\section*{Reading a mixed ground state from the moments of its density}

\textbf{Lecturer.} Two electrons sit in an isotropic three-dimensional harmonic dot. Both spins are fixed to be up, so a state is an antisymmetric function of two positions. The Hamiltonian is $H_v=K+v(\mathbf r_1)+v(\mathbf r_2)$, with
\begin{equation}
K=-\frac{\hbar^2}{2m}\left(\nabla_1^2+\nabla_2^2\right)+\frac{e^2}{4\pi\varepsilon_0\varepsilon\,|\mathbf r_1-\mathbf r_2|},
\qquad v(\mathbf x)=\tfrac12 m\omega^2|\mathbf x|^2 .
\end{equation}
The dot is a model system with an assumed effective mass $m=0.1\,m_e$. Its relative permittivity $\varepsilon>0$ is unknown, and so is the mixture of ground states in which it was prepared.

The data are made for this exercise and rounded as measurements are. They are the dipole resonance energy, $4.98\pm0.02$ meV, and the second moments $M_{ij}=\int x_ix_j\,n(\mathbf x)\,d^3x$ of the density $n$, which is normalised to two electrons. We take the principal axes of $M$ as known and use them as coordinates. The diagonal elements are
\begin{equation}
M_1=261\ \mathrm{nm}^2,\qquad M_2=222\ \mathrm{nm}^2,\qquad M_3=205\ \mathrm{nm}^2,
\end{equation}
each with standard error $\sigma=2\ \mathrm{nm}^2$. The four errors are independent. Find the weights of the mixture and the permittivity, and decide whether $n$ can be the density of a single ground-state wave function in any potential.

\textbf{Student.} The last question looks empty. If I can mix degenerate ground states, I can superpose them instead and get the same density.

\textbf{Lecturer.} That is the claim to be tested. Keep $K$ fixed and admit local potentials $v'$ for which $\int|v'|\,n\,d^3x$ is finite. Call $n$ \emph{pure-state $v$-representable} if it is the density of one ground-state wave function of some $H_{v'}$, and \emph{ensemble $v$-representable} if it is the density of a mixture of ground states of some $H_{v'}$. Our density has the second property by construction. To examine the first we need the ground level.

\subsection*{The ground level}

\textbf{Student.} Without the repulsion it is $1s\,1p$, threefold degenerate. But you have the repulsion switched on, so I have no orbitals to fill.

\textbf{Lecturer.} Use $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$ and $\mathbf r=\mathbf r_1-\mathbf r_2$. Since $r_1^2+r_2^2=2R^2+r^2/2$, the motion separates. The centre of mass is an oscillator of mass $2m$ and frequency $\omega$, with normalised ground state $\chi(R)\propto e^{-R^2/\ell^2}$, where $\ell^2=\hbar/(m\omega)$. A uniform electric field couples to $\mathbf R$ and not to $\mathbf r$, so the dipole resonance energy is $\hbar\omega$. With $\mathbf r=\sqrt2\,\ell\,\mathbf s$, the relative Hamiltonian in units of $\hbar\omega$ is
\begin{equation}\label{eq:rel}
h=-\tfrac12\nabla_s^2+\tfrac12 s^2+\frac gs,
\qquad g=\frac{e^2}{4\pi\varepsilon_0\varepsilon\,\sqrt2\,\ell\,\hbar\omega}.
\end{equation}
Exchange sends $\mathbf r$ to $-\mathbf r$, so antisymmetry requires odd angular momentum $l$. The centrifugal term increases with $l$, which puts the lowest odd level at $l=1$, and the lowest radial function $f$ of that $l$ is unique and nodeless. The ground level is therefore threefold degenerate for every $g\ge0$, and its states are
\begin{equation}\label{eq:states}
\Psi_{\mathbf a}=\chi(R)\,f(r)\,\sqrt{\frac{3}{4\pi}}\;\mathbf a\cdot\hat{\mathbf r},
\qquad \sum_i|a_i|^2=1,
\end{equation}
with a complex vector $\mathbf a$ and $\int_0^\infty f^2r^2\,dr=1$.

Now mix states $\mathbf a^{(k)}$ with probabilities $q_k$. The probability density of the two positions becomes
\begin{equation}\label{eq:A}
\chi^2f^2\,\frac{3}{4\pi}\sum_{ij}A_{ij}\hat r_i\hat r_j,
\qquad A_{ij}=\sum_kq_k\,\mathrm{Re}\!\left(a_i^{(k)*}a_j^{(k)}\right).
\end{equation}
The matrix $A$ is real, symmetric and positive semidefinite, with unit trace. Call its eigenvalues $p_1\ge p_2\ge p_3\ge0$ the weights. Every such $A$ occurs: mix the three states whose $\mathbf a$ are its real unit eigenvectors, with probabilities $p_i$.

\textbf{Student.} And one complex $\mathbf a$ has four free real parameters once its norm and phase are fixed. That should be plenty for three weights.

\textbf{Lecturer.} Write $\mathbf a=\mathbf b+i\mathbf c$ with real $\mathbf b$ and $\mathbf c$. For a pure state
\begin{equation}\label{eq:rank}
A=\mathbf b\,\mathbf b^{\mathsf T}+\mathbf c\,\mathbf c^{\mathsf T}.
\end{equation}
This matrix annihilates a vector perpendicular to both $\mathbf b$ and $\mathbf c$. Its rank is at most two, so $p_3=0$. Conversely, if $p_3=0$, the vector $\mathbf a=(\sqrt{p_1},\,i\sqrt{p_2},\,0)$ in the principal axes of $A$ reproduces $A$. Superposition reaches the matrices with $p_3=0$ and no others.

\subsection*{From the density to the weights}

\textbf{Student.} But $A$ describes the relative coordinate. After integrating over one electron, two different matrices might give the same density.

\textbf{Lecturer.} Compute the second moments. They are $M_{ij}=2\langle R_iR_j\rangle+\tfrac12\langle r_ir_j\rangle$, and the Gaussian $\chi$ gives $\langle R_iR_j\rangle=\ell^2\delta_{ij}/4$. The average of $\hat r_i\hat r_j\hat r_k\hat r_l$ over the sphere is $(\delta_{ij}\delta_{kl}+\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk})/15$, so \eqref{eq:A} gives $\langle\hat r_i\hat r_j\rangle=(\delta_{ij}+2A_{ij})/5$. With $\rho=\langle r^2\rangle$, which is the same for all states of the level,
\begin{equation}\label{eq:M}
M_{ij}=\frac{\ell^2}{2}\,\delta_{ij}+\frac{\rho}{10}\left(\delta_{ij}+2A_{ij}\right).
\end{equation}
Different matrices $A$ thus give different densities, and $A$ and $M$ share their principal axes. The trace is $S=M_1+M_2+M_3=(3\ell^2+\rho)/2$. Solving for the unknowns,
\begin{equation}\label{eq:inv}
\rho=2S-3\ell^2,\qquad p_i=\frac13+\frac{5}{\rho}\left(M_i-\frac S3\right).
\end{equation}
The weights follow without knowledge of $\varepsilon$.

\textbf{Student.} The resonance gives $\ell^2=153\ \mathrm{nm}^2$. The moments give $S=688\ \mathrm{nm}^2$, hence $\rho=917\ \mathrm{nm}^2$ and $p_3=0.201$. So no pure ground state of this dot has the density. But your definition lets me choose any potential. I will deform the dot until a single ground state fits.

\textbf{Lecturer.} Suppose you succeed, and $\Phi$ is a ground state of $H_{v'}$ with density $n$. Let $\Gamma$ be the density operator of our mixture. Since $\Phi$ and $\Gamma$ have the same density, they have the same potential energy in either potential. The variational principle, used once for each Hamiltonian, gives
\begin{equation}
\begin{aligned}
\langle\Phi|H_v|\Phi\rangle\ge\mathrm{Tr}\,\Gamma H_v
&\quad\Longrightarrow\quad\langle\Phi|K|\Phi\rangle\ge\mathrm{Tr}\,\Gamma K,\\
\mathrm{Tr}\,\Gamma H_{v'}\ge\langle\Phi|H_{v'}|\Phi\rangle
&\quad\Longrightarrow\quad\mathrm{Tr}\,\Gamma K\ge\langle\Phi|K|\Phi\rangle .
\end{aligned}
\end{equation}
Both inequalities must be equalities. Then $\Phi$ has the ground-state energy of $H_v$, so it is one of the states \eqref{eq:states}. Subtract its two Schr\"odinger equations. As $\Phi$ is nonzero almost everywhere, $v'-v$ is a constant almost everywhere: you have deformed nothing. By \eqref{eq:M}, $\Phi$ has the same $A$ as the mixture, and by \eqref{eq:rank} that requires $p_3=0$.

Hence \emph{a ground-ensemble density of this dot is pure-state $v$-representable if and only if $p_3=0$.} The spherical density, with $A_{ij}=\delta_{ij}/3$, is ensemble but not pure-state $v$-representable. This is the Levy--Lieb counterexample.

\textbf{Student.} I can make that spherical density from a pure state. Multiply the three states with $\mathbf a$ along $x$, $y$ and $z$ by three orthonormal triplet spin functions and add them with equal amplitudes. The cross terms vanish in the spin sum.

\textbf{Lecturer.} They do, but your state contains down spins. It lies outside the space we fixed, and the criterion has full polarisation among its premises.

\subsection*{How the errors carry through}

\textbf{Student.} Then everything hangs on $p_3$ being different from zero, and you got it from differences of rounded numbers.

\textbf{Lecturer.} Propagate the errors to first order. Put $d_i=p_i-\tfrac13$, and let $\eta=0.40\,\%$ be the relative standard error of $\omega$. At fixed mass $\ell^2\propto1/\omega$, so \eqref{eq:inv} gives
\begin{equation}
\delta\rho=2\,\delta S+3\ell^2\,\frac{\delta\omega}{\omega},
\qquad
\delta p_i=\frac5\rho\left(\delta M_i-\frac{\delta S}{3}\right)-d_i\,\frac{\delta\rho}{\rho}.
\end{equation}
The coefficient of $\delta M_j$ in $\delta p_i$ is $[5(\delta_{ij}-\tfrac13)-2d_i]/\rho$. Square it and sum over $j$. The cross term drops out because $\sum_j(\delta_{ij}-\tfrac13)=0$, while $\sum_j(\delta_{ij}-\tfrac13)^2=\tfrac23$. Adding the frequency term,
\begin{equation}\label{eq:var}
\sigma_{p_i}^2=\frac{1}{\rho^2}\left[\left(\frac{50}{3}+12d_i^2\right)\sigma^2+9d_i^2\,\ell^4\eta^2\right].
\end{equation}
The inferred weights are
\begin{equation}
p_1=0.506\pm0.009,\qquad p_2=0.293\pm0.009,\qquad p_3=0.201\pm0.009.
\end{equation}
Their errors are correlated, since the $\delta p_i$ sum to zero. The smallest weight lies $22$ standard errors above zero, and the frequency contributes less than a hundredth of its variance.

\textbf{Student.} And if $p_3$ had come out as zero, would that have shown the dot to be in a pure state?

\textbf{Lecturer.} No. The pure state $(\sqrt{p_1},\,i\sqrt{p_2},\,0)$ and the mixture of the $x$ and $y$ states with probabilities $p_1$ and $p_2$ have the same $A$ and hence the same density. The density fixes $A$, and it leaves the imaginary parts dropped in \eqref{eq:A} undetermined.

\subsection*{The permittivity}

\textbf{Student.} You have not used the strength of the repulsion. Where is it in the data?

\textbf{Lecturer.} In the size of the pair. From \eqref{eq:inv},
\begin{equation}\label{eq:Y}
Y\equiv\langle s^2\rangle=\frac{\rho}{2\ell^2}=\frac{S}{\ell^2}-\frac32,
\qquad
\delta Y=\frac{S}{\ell^2}\left(\frac{\delta S}{S}+\frac{\delta\omega}{\omega}\right).
\end{equation}
The variance of $S$ is $3\sigma^2$, which gives $Y=2.996\pm0.029$.

To connect $Y$ with $g$, let $E(g)$ be the lowest $l=1$ eigenvalue of \eqref{eq:rel} and $t$ its kinetic part. The virial theorem says $2t=Y-g\langle1/s\rangle$, so $E=Y+\tfrac12g\langle1/s\rangle$. The Hellmann--Feynman theorem says $E'=\langle1/s\rangle$, a prime on $E$ or $Y$ denoting $d/dg$. Therefore
\begin{equation}\label{eq:virial}
Y(g)=E-\tfrac12\,gE',\qquad Y'(g)=\tfrac12\left(E'-gE''\right).
\end{equation}

\textbf{Student.} That could have several solutions for $g$.

\textbf{Lecturer.} We have $E'>0$. Also $E''\le0$, because $E$ is a minimum of expectation values that are each linear in $g$. So $Y$ increases strictly for $g\ge0$, starting from the oscillator value $Y(0)=5/2$, and there is at most one solution.

I compute $E(g)$ by the Rayleigh--Ritz method with the six radial functions $s^{k+1}e^{-s^2/2}$, $k=0,\dots,5$. Solving \eqref{eq:virial} for the observed $Y$ gives $g=1.33\pm0.08$, where the error is that of $Y$ divided by the slope $Y'=0.370$.

By \eqref{eq:rel}, $\varepsilon\propto\omega^{-1/2}/g$ at fixed mass. The frequency thus enters twice, directly and through $g$, and the two contributions must be added before squaring. With $\delta g=\delta Y/Y'$ and \eqref{eq:Y},
\begin{equation}
\frac{\delta\varepsilon}{\varepsilon}=-\left(G+\frac12\right)\frac{\delta\omega}{\omega}-G\,\frac{\delta S}{S},
\qquad G=\frac{S}{\ell^2\,g\,Y'}=9.2,
\end{equation}
and so
\begin{equation}
\frac{\sigma_\varepsilon}{\varepsilon}=\sqrt{\left(G+\tfrac12\right)^2\eta^2+\frac{3G^2\sigma^2}{S^2}}=6.0\,\%.
\end{equation}
The permittivity of the model is $\varepsilon=12.5\pm0.7$.

\textbf{Student.} Every datum is good to better than one per cent. Why is this result so much worse?

\textbf{Lecturer.} Without repulsion $S/\ell^2$ would already equal 4. The observed value is $4.50$, and the coupling is read from the excess. A small relative error in the whole is a larger relative error in that excess, and $G$ measures the amplification.

\subsection*{What the verdict rests on}

\textbf{Student.} The mass was assumed, and it enters $\ell$, $\rho$ and every weight. With another mass $p_3$ might vanish.

\textbf{Lecturer.} For any mass and any $g\ge0$ we have shown $Y\ge5/2$, that is, $\rho\ge5\ell^2$. Then $\rho=2S-3\ell^2\ge2S-3\rho/5$, so $\rho\ge5S/4$. Since $M_3\le S/3$, inserting this in \eqref{eq:inv} gives
\begin{equation}
p_3\ge B\equiv\frac{4M_3}{S}-1,
\qquad
\sigma_B=\frac{4\sigma}{S^2}\sqrt{(S-M_3)^2+2M_3^2}.
\end{equation}
The error follows from $\partial B/\partial M_3=4(S-M_3)/S^2$ and $\partial B/\partial M_1=\partial B/\partial M_2=-4M_3/S^2$. The bound contains neither mass, frequency nor permittivity. Our data give $B=0.192\pm0.010$, which is $20$ standard errors above zero. The bound rests on the isotropic harmonic confinement, the repulsive Coulomb interaction, full polarisation, preparation within the ground level, and the premise that the three moments are taken along the principal axes of $M$.

The smallest weight never falls below $B$ in the figure, which shows the three weights against the assumed mass with the moments and the resonance energy held at their measured values. The curves begin at $m=0.089\,m_e$, where $g=0$ and $p_3=B$; a smaller mass would require an attraction between the electrons. A larger mass moves every weight towards $\tfrac13$, and so takes $p_3$ further from the zero that a pure ground state requires.

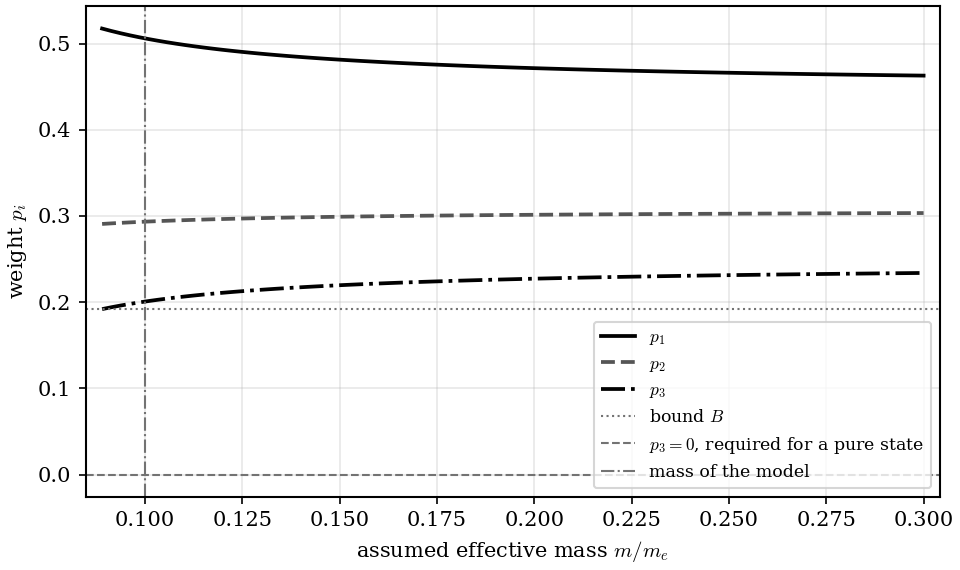

\textbf{Student.} Yet the constrained search runs over wave functions with density $n$. Are you saying there are none?

\textbf{Lecturer.} There are. Our mixture has finite kinetic energy, so $\sqrt n$ and its gradient are square integrable. Under that condition Lieb's theorems guarantee antisymmetric wave functions with density $n$, and that both minima
\begin{equation}
F_{\mathrm{LL}}[n]=\min_{\Phi\to n}\langle\Phi|K|\Phi\rangle,
\qquad
F_{\mathrm L}[n]=\min_{\Gamma'\to n}\mathrm{Tr}\,\Gamma'K
\end{equation}
are attained, the first over pure states and the second over mixtures. Let $E_0$ be the ground-state energy of $H_v$. No mixture has a lower energy and ours reaches it, so $F_{\mathrm L}[n]=E_0-\int vn\,d^3x$. When $p_3>0$, the minimising wave function lies outside the ground level, so its energy exceeds $E_0$. For the density inferred from the data, therefore,
\begin{equation}
F_{\mathrm{LL}}[n]>F_{\mathrm L}[n]=E_0-\int v\,n\,d^3x ,
\end{equation}
and none of the wave functions that yield this density is a ground state of any admitted potential.